# Two decay lengths for the hydride ion

Far from the proton, the outer electron of H⁻ sees a neutral atom, and its orbital falls off as $e^{-\kappa r}/r$. In atomic units $\kappa=\sqrt{2I}$, where $I$ is the energy needed to remove that electron. An energy difference therefore fixes a length, $1/(2\kappa)$, over which the exponential factor in the density drops to $1/e$.

A variational calculation gives a length by another route. The solid curve uses the singlet function $e^{-ar_1}e^{-br_2}+e^{-br_1}e^{-ar_2}$, with the inner exponent $a$ optimized for each $b$. Its lowest point selects a decay length $1/(2b)$. Energies are counted from a far more flexible reference calculation, which includes the distance between the electrons explicitly; the dash-dotted line uses the $I$ of that reference.

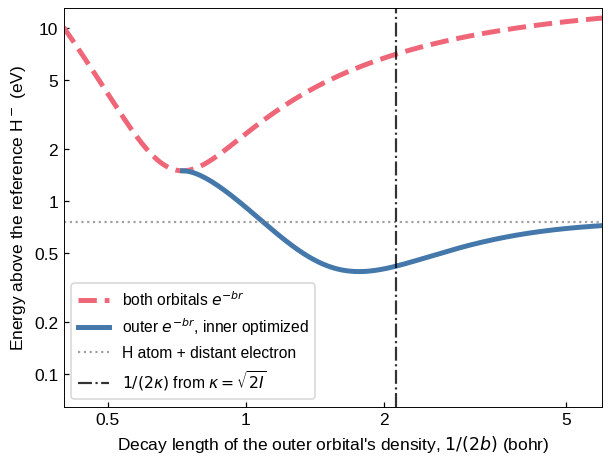

**Question.** Replace the reference $I$ by the binding energy that the solid curve itself achieves at its minimum, measured from the dotted line. Where does $1/(2\kappa)$ now fall?

**A.** Near 1.5 bohr: the length shrinks with the square root of the binding energy.

**B.** Near 1.8 bohr: minimizing the energy selects the exponent that the tail relation requires.

**C.** Near 3.0 bohr: the tail lengthens, and the energy minimum lies at a clearly shorter length.

**D.** Near 4.4 bohr: the length grows in inverse proportion to the binding energy.

## Answer: C

The reference ion sits at zero energy, so the height of the dotted line is its $I$, about 0.75 eV. The binding energy of the simpler function is the drop from the dotted line to the bottom of the solid curve. The energy axis is logarithmic, so the two heights must be read and subtracted; the result is about 0.36 eV. Since $1/(2\kappa)\propto I^{-1/2}$, the dash-dotted line moves from 2.1 bohr to

$$2.1\ \text{bohr}\times\sqrt{\frac{0.75}{0.36}}\approx3.0\ \text{bohr}.$$

The solid minimum lies well to the left of this. The two lengths respond to different parts of the wavefunction. The tail relation holds where the attraction of the proton and the repulsion of the inner electron have cancelled. The variational energy depends mostly on the region where the outer electron has appreciable density, and there the two forces do not cancel. A single exponential has only one exponent to serve both regions. The factor $1/r$ acts in the same direction: it makes the true tail fall faster than $e^{-\kappa r}$ at any finite distance.

The curve also shows the price of insisting on the tail. Follow it from its minimum to 3.0 bohr and compare the rise with the 0.36 eV of binding: nearly half of the binding is lost.

## Why the others fail

**A** has the square root but inverts it. A smaller $I$ means a smaller $\kappa$, so a more weakly bound electron reaches farther out.

**B** asks the minimum to satisfy a condition that was never imposed. The tail relation follows from solving the Schrödinger equation at large $r$. Minimizing over $a$ and $b$ finds the best member of a restricted family, which need not solve that equation anywhere. The minimum does lie fairly close to the dash-dotted line as drawn, but that line belongs to an ion bound about twice as strongly. Using the function's own binding energy widens the separation.

**D** has the right direction and the wrong power. Outside the atom, the binding energy equals $\kappa^2/2$, so halving it lengthens the tail by $\sqrt2$; a doubled length would require a quarter of the binding energy.